# Redlich limiting law for the apparent molar volume

## Statement

A salt dissociates completely in a solvent into $\nu_+$ cations of charge number $z_+$ and $\nu_-$ anions of charge number $z_-$, with $\nu=\nu_++\nu_-$. At fixed temperature $T$ and pressure $P$, its apparent molar volume at small molality $m$ is

$$
\phi_V=V^0+\nu\,|z_+z_-|\,\frac{A_V}{2}\sqrt I+o(\sqrt m),
\tag{1}
$$

with the limiting slope parameter

$$
A_V=-4RT\left(\frac{\partial A_\phi}{\partial P}\right)_T
=2A_\phi RT\left[3\left(\frac{\partial\ln\varepsilon}{\partial P}\right)_T-\kappa_T\right].
\tag{2}
$$

In terms of $w=\tfrac12\sum_i\nu_i z_i^2$ the same law reads

$$
\phi_V=V^0+A_V\,w^{3/2}\sqrt m+o(\sqrt m).
\tag{3}
$$

The slope against $\sqrt m$ contains the solvent through $A_V$ and the salt through $w$. It is positive when $3(\partial\ln\varepsilon/\partial P)_T>\kappa_T$.

## Symbols and conventions

SI units are used, and $e$ is the elementary charge. The relative permittivity $\varepsilon$, the density $\rho$ and the isothermal compressibility $\kappa_T=(\partial\ln\rho/\partial P)_T$ belong to the pure solvent.

- Molality $m$ is the amount of salt per mass of solvent. Each ion species has $m_i=\nu_i m$.
- Ionic strength is on the molality scale, $I=\tfrac12\sum_i m_i z_i^2=wm$.
- With $v$ the volume of solution per mass of solvent, $\phi_V=(v-1/\rho)/m$. Its limit for $m\to0$ is $V^0$.
- The Bjerrum length is $l_B=e^2/(4\pi\varepsilon_0\varepsilon k_BT)$.
- The Debye-Hückel parameter is
$$
A_\phi=\frac13\left(2\pi N_A\rho\, l_B^3\right)^{1/2}.
\tag{4}
$$
- The inverse screening length $k_D$ is defined by
$$
k_D^2=\frac{e^2}{\varepsilon_0\varepsilon k_BT}\sum_i n_i z_i^2 ,
\tag{5}
$$
where $n_i$ is the number density of species $i$.

Since $n_i=N_A\rho m_i[1+O(m)]$, the leading form of (5) is $k_D^2=8\pi l_BN_A\rho I$. Raising this to the power $3/2$ and comparing with (4) gives the conversion used in both derivations:

$$
\frac{k_D^3}{48\pi\rho N_A}=A_\phi I^{3/2}.
\tag{6}
$$

Forms (1) and (3) agree by electroneutrality, $\nu_+z_+=\nu_-|z_-|$. It gives

$$
\nu|z_+z_-|=\nu_+z_+|z_-|+\nu_-|z_-|z_+=\nu_-z_-^2+\nu_+z_+^2=2w ,
$$

so that $\nu|z_+z_-|(A_V/2)\sqrt I=wA_V\sqrt{wm}$.

## Application to the charge type of LaCl₃

For $\mathrm{LaCl_3}$ dissociated into $\mathrm{La^{3+}}$ and three $\mathrm{Cl^-}$, $\nu=4$, $|z_+z_-|=3$ and $w=6$. Equation (1) becomes $\phi_V=V^0+6A_V\sqrt I$. In $\sqrt m$ the slope is $6^{3/2}A_V$, which is 14.7 times the slope of a 1:1 salt in the same solvent.

The numbers below belong to a model solvent of the kind of water at 298.15 K. Its assumed parameters are

- relative permittivity $\varepsilon=$ 80,
- density $\rho=$ 1000 kg m⁻³,
- $(\partial\ln\varepsilon/\partial P)_T=$ 4.7 × 10⁻¹⁰ Pa⁻¹,
- $\kappa_T=$ 4.5 × 10⁻¹⁰ Pa⁻¹.

Equation (4) then gives $A_\phi=$ 0.380 kg^1/2 mol^−1/2, and equation (2) gives $A_V=$ 1.81 cm³ kg^1/2 mol^−3/2. The slope of $\phi_V$ against $\sqrt m$ for the 3:1 salt is 26.6 cm³ kg^1/2 mol^−3/2.

| $m$ / mol kg⁻¹ | $I$ / mol kg⁻¹ | $1/k_D$ / nm | $z_+^2l_Bk_D$ | $\phi_V-V^0$ / cm³ mol⁻¹ |
|---|---|---|---|---|
| 0.00001 | 6.00 × 10⁻⁵ | 39.6 | 0.159 | 0.0841 |
| 0.00004 | 2.40 × 10⁻⁴ | 19.8 | 0.318 | 0.168 |
| 0.00016 | 9.60 × 10⁻⁴ | 9.91 | 0.636 | 0.336 |

The fourth column is the unscreened Coulomb energy of two cations at the distance $1/k_D$, divided by $k_BT$. It stays below one in all three rows. Each fourfold increase of $m$ doubles the last column, as the square root requires.

$\phi_V-V^0$ according to the limiting law (3) is plotted against $m$ for three charge types in the model solvent at 298.15 K, with the solvent parameters listed above. Each curve rises most steeply at the smallest molalities and then flattens as $\sqrt m$. At equal molality the curves differ only by the factor $w^{3/2}$, which puts the 3:1 salt far above the 1:1 salt.

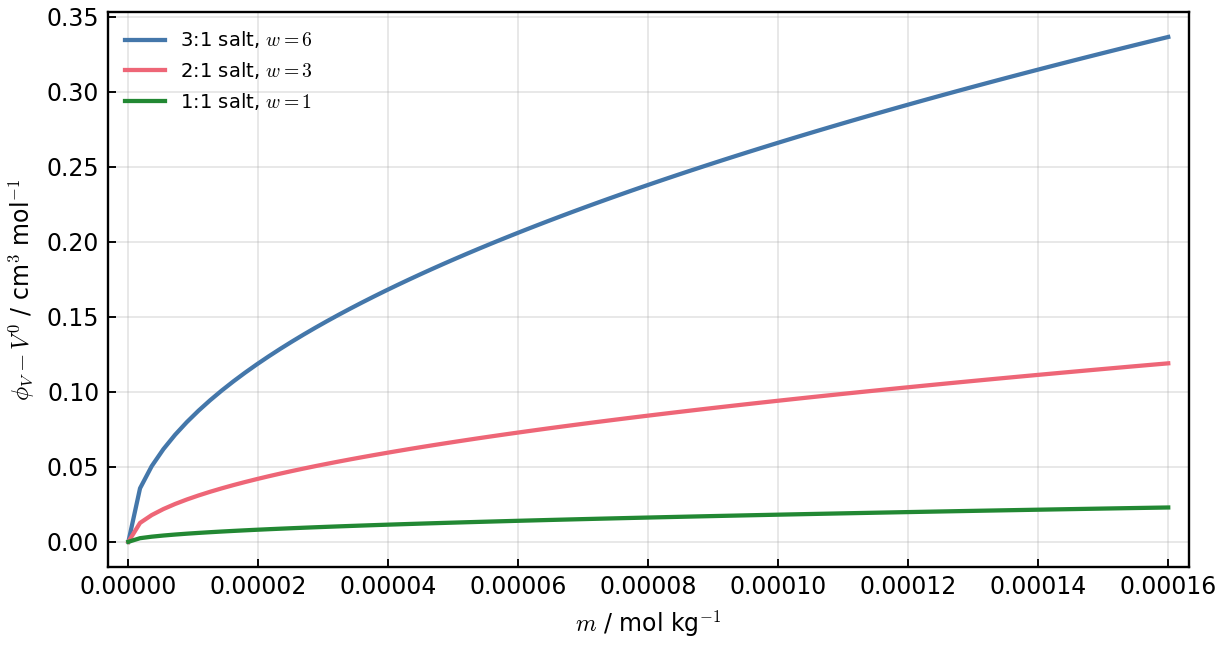

The partial molar volume of the salt follows from $\bar V=\partial(m\phi_V)/\partial m$ at fixed $T$ and $P$:

$$
\bar V=V^0+\tfrac32A_Vw^{3/2}\sqrt m+o(\sqrt m).
$$

Its limiting slope is thus $3/2$ times that of $\phi_V$.

## First derivation: charging work and its pressure derivative

**Claim.** The interaction of the ions contributes to the Gibbs energy, per mass of solvent,

$$
g_{el}=-4RTA_\phi I^{3/2}
\tag{7}
$$

to leading order. Its pressure derivative, divided by $m$, is the square-root term of the law.

**Potential of the ionic atmosphere.** Around an ion of species $j$, let $\psi(r)$ be the mean potential. The other ions have Boltzmann densities $n_i\exp(-z_ie\psi/k_BT)$. To first order in $\psi$ their charge density is

$$
\sum_i n_iz_ie-\frac{e^2\psi}{k_BT}\sum_i n_iz_i^2=-\varepsilon_0\varepsilon k_D^2\psi ,
$$

because the first sum vanishes by electroneutrality. Poisson's equation becomes $\nabla^2\psi=k_D^2\psi$ for $r>0$. The solution that decays at large $r$ and has the Coulomb form of the central charge at small $r$ is

$$
\psi(r)=\frac{z_je}{4\pi\varepsilon_0\varepsilon}\,\frac{e^{-k_Dr}}{r}.
$$

Subtracting the central ion's own potential and letting $r\to0$ leaves the potential of its atmosphere at its position:

$$
\psi_j^{atm}=\frac{z_je}{4\pi\varepsilon_0\varepsilon}\lim_{r\to0}\frac{e^{-k_Dr}-1}{r}
=-\frac{z_jek_D}{4\pi\varepsilon_0\varepsilon}.
$$

**Charging.** Let all ions carry the charges $\lambda z_ie$, and raise $\lambda$ reversibly from 0 to 1 at constant $T$ and $P$. By (5) the inverse screening length at stage $\lambda$ is $\lambda k_D$. The atmosphere potential at an ion of species $i$ is therefore $-\lambda^2z_iek_D/(4\pi\varepsilon_0\varepsilon)$. At constant $T$ and $P$ the reversible work other than pressure-volume work, here the electrical work of charging, equals the change of the Gibbs energy, so with $N_i$ ions of species $i$ in the volume $V$

$$
G_{el}=-\sum_iN_i\frac{z_i^2e^2k_D}{4\pi\varepsilon_0\varepsilon}\int_0^1\lambda^2\,d\lambda
=-\frac{k_D}{12\pi\varepsilon_0\varepsilon}\sum_iN_iz_i^2e^2 .
$$

Equation (5) replaces the sum by $V\varepsilon_0\varepsilon k_BTk_D^2$, which gives

$$
G_{el}=-\frac{Vk_BT\,k_D^3}{12\pi}.
\tag{8}
$$

The change of volume during charging alters $V$ and $k_D$ by relative amounts $O(m)$, which enter beyond the order $m^{3/2}$. To leading order the volume per mass of solvent is $1/\rho$. Dividing (8) by the mass of solvent and using (6) gives $-k_BTk_D^3/(12\pi\rho)=-4RTA_\phi I^{3/2}$, which is (7).

**Total Gibbs energy.** Let $g_s$ be the Gibbs energy of the pure solvent per mass, $\mu_i^0$ the standard chemical potentials and $m^\circ$ the unit molality. Per mass of solvent,

$$
g=g_s(T,P)+\sum_im_i\left[\mu_i^0(T,P)+RT\left(\ln\frac{m_i}{m^\circ}-1\right)\right]-4RTA_\phi I^{3/2}+o(m^{3/2}).
$$

The work of charging each ion against its own potential is linear in $m_i$ and is contained in $\mu_i^0$. The ideal mixing term does not depend on $P$ at fixed molalities.

**Pressure derivative.** From $v=(\partial g/\partial P)_{T,m}$,

$$
v=\frac1\rho+mV^0-4RT\left(\frac{\partial A_\phi}{\partial P}\right)_TI^{3/2}+o(m^{3/2}),
\qquad V^0=\sum_i\nu_i\left(\frac{\partial\mu_i^0}{\partial P}\right)_T .
$$

The ionic strength is constant in this derivative because molalities do not change with pressure. With the first form of (2), division by $m$ gives

$$
\phi_V=V^0+A_V\frac{I^{3/2}}{m}+o(\sqrt m)=V^0+A_Vw\sqrt I+o(\sqrt m).
$$

Since $2w=\nu|z_+z_-|$, this is (1).

**Second form of the slope.** By (4), $A_\phi$ is proportional to $\rho^{1/2}\varepsilon^{-3/2}$ at fixed $T$. Therefore

$$
\left(\frac{\partial\ln A_\phi}{\partial P}\right)_T=\frac{\kappa_T}2-\frac32\left(\frac{\partial\ln\varepsilon}{\partial P}\right)_T .
$$

Multiplication by $-4RTA_\phi$ gives the second form of (2). ∎

## Second derivation: ionic pressure and the response of the solvent

**Claim.** If $\langle U\rangle$ is the mean Coulomb interaction energy of the ions in the dielectric, their interaction changes the volume at constant pressure by

$$
\Delta V_{el}=\langle U\rangle\left[\frac{\kappa_T}3-\left(\frac{\partial\ln\varepsilon}{\partial P}\right)_T\right],
\qquad
\langle U\rangle=-\frac{Vk_BT\,k_D^3}{8\pi}
\tag{9}
$$

to leading order. This route finds a mechanical pressure from charge fluctuations. It uses neither an atmosphere potential nor a charging process.

**Pressure at fixed volume.** Keep the mass of solvent fixed and average over the solvent at given $T$ and $V$. The ions then interact through

$$
U=\sum_{i<j}\frac{z_iz_je^2}{4\pi\varepsilon_0\,\varepsilon(T,V)\,r_{ij}},
$$

where $i$ and $j$ here number individual ions. Write the positions as $\mathbf r_i=V^{1/3}\mathbf s_i$. The scaled positions $\mathbf s_i$ fill a fixed region, so the volume enters $U$ through $r_{ij}\propto V^{1/3}$ and through $\varepsilon$. Differentiating $k_BT\ln Z$, with $Z$ the configuration integral, gives the interaction part of the pressure:

$$
p_{el}=-\left\langle\left(\frac{\partial U}{\partial V}\right)_{T,\mathbf s}\right\rangle
=\langle U\rangle\left[\frac1{3V}+\left(\frac{\partial\ln\varepsilon}{\partial V}\right)_T\right].
$$

For the solvent $(\partial P/\partial V)_T=-1/(V\kappa_T)$, and hence

$$
p_{el}=\frac{\langle U\rangle}V\left[\frac13-\frac1{\kappa_T}\left(\frac{\partial\ln\varepsilon}{\partial P}\right)_T\right].
\tag{10}
$$

**From pressure to volume.** The total pressure at volume $V$ is that of the solvent, plus terms linear in the numbers of ions, plus $p_{el}$. To restore the prescribed pressure the volume must change by $V\kappa_T$ times the added pressure, to leading order. The linear terms contribute to $V^0$. The term $p_{el}$ contributes $\Delta V_{el}=V\kappa_Tp_{el}$, which with (10) is the first part of (9).

**Charge fluctuations.** In a periodic cell of volume $V$ define $\rho_{\mathbf q}=\sum_jz_je\,e^{-i\mathbf q\cdot\mathbf r_j}$, with the sum over all ions. The interaction energy without self-terms is

$$
U=\frac1{2V\varepsilon_0\varepsilon}\sum_{\mathbf q\ne0}\frac{|\rho_{\mathbf q}|^2-S_0}{q^2},
\qquad S_0=\sum_iN_iz_i^2e^2 ,
$$

where the last sum runs over species. For uncorrelated ions $\langle|\rho_{\mathbf q}|^2\rangle=S_0$. By the central limit theorem $\rho_{\mathbf q}$ is then a complex Gaussian variable for many ions, so $x=|\rho_{\mathbf q}|^2$ has the weight $e^{-x/S_0}$. The pair $\mathbf q,-\mathbf q$ shares one such variable and has the interaction energy $x/(V\varepsilon_0\varepsilon q^2)$, apart from a constant. Treating different pairs as independent and including the Boltzmann factor gives

$$
\frac1{\langle|\rho_{\mathbf q}|^2\rangle}=\frac1{S_0}+\frac1{V\varepsilon_0\varepsilon k_BTq^2},
\qquad
\langle|\rho_{\mathbf q}|^2\rangle=S_0\frac{q^2}{q^2+k_D^2},
$$

since $S_0=V\varepsilon_0\varepsilon k_BTk_D^2$ by (5).

**Mean energy.** In a large cell the sum over $\mathbf q$ becomes $V\int d^3q/(2\pi)^3$. Inserting the fluctuations yields

$$
\langle U\rangle=-\frac{Vk_BT}2\int\frac{d^3q}{(2\pi)^3}\frac{k_D^4}{q^2(q^2+k_D^2)}
=-\frac{Vk_BTk_D^4}{4\pi^2}\int_0^\infty\frac{dq}{q^2+k_D^2}.
$$

The last integral is $\pi/(2k_D)$, which gives the second part of (9).

**Result.** Combining both parts of (9) gives

$$
\Delta V_{el}=\frac{Vk_BTk_D^3}{24\pi}\left[3\left(\frac{\partial\ln\varepsilon}{\partial P}\right)_T-\kappa_T\right].
$$

Per mass of solvent, $V$ is replaced by $1/\rho$ to leading order. Equation (6) turns the prefactor into $2RTA_\phi I^{3/2}$, so the volume change per mass of solvent is $A_VI^{3/2}$ with the second form of (2). Division by $m$ gives $A_Vw\sqrt I$, the square-root term of (1). ∎

The two terms of the slope now have separate origins. The term in $\kappa_T$ comes from the change of ionic separations with volume. The term in $\partial\ln\varepsilon/\partial P$ comes from the change of the Coulomb interaction with solvent density.

## What each route assumes

**Both routes** assume complete dissociation, electroneutrality, and a solvent that acts at large ionic separations as a linear dielectric with the permittivity of the pure solvent. Short-range forces between ions are assumed to contribute to the Gibbs energy and to the volume at orders beyond $m^{3/2}$. Single-ion terms are linear in $m$ and belong to $V^0$.

**The first route** assumes in addition that

- the mean potential enters the Boltzmann densities to first order;
- charging is reversible at constant $T$ and $P$;
- the remainder $o(m^{3/2})$ of the Gibbs energy keeps that order after differentiation with respect to pressure.

**The second route** assumes in addition that

- the charge modes are Gaussian and different pairs $\mathbf q,-\mathbf q$ are independent;
- the effective interaction depends on volume through the separations and through $\varepsilon(T,V)$;
- the solvent responds linearly to the small ionic pressure, with compressibility $\kappa_T$.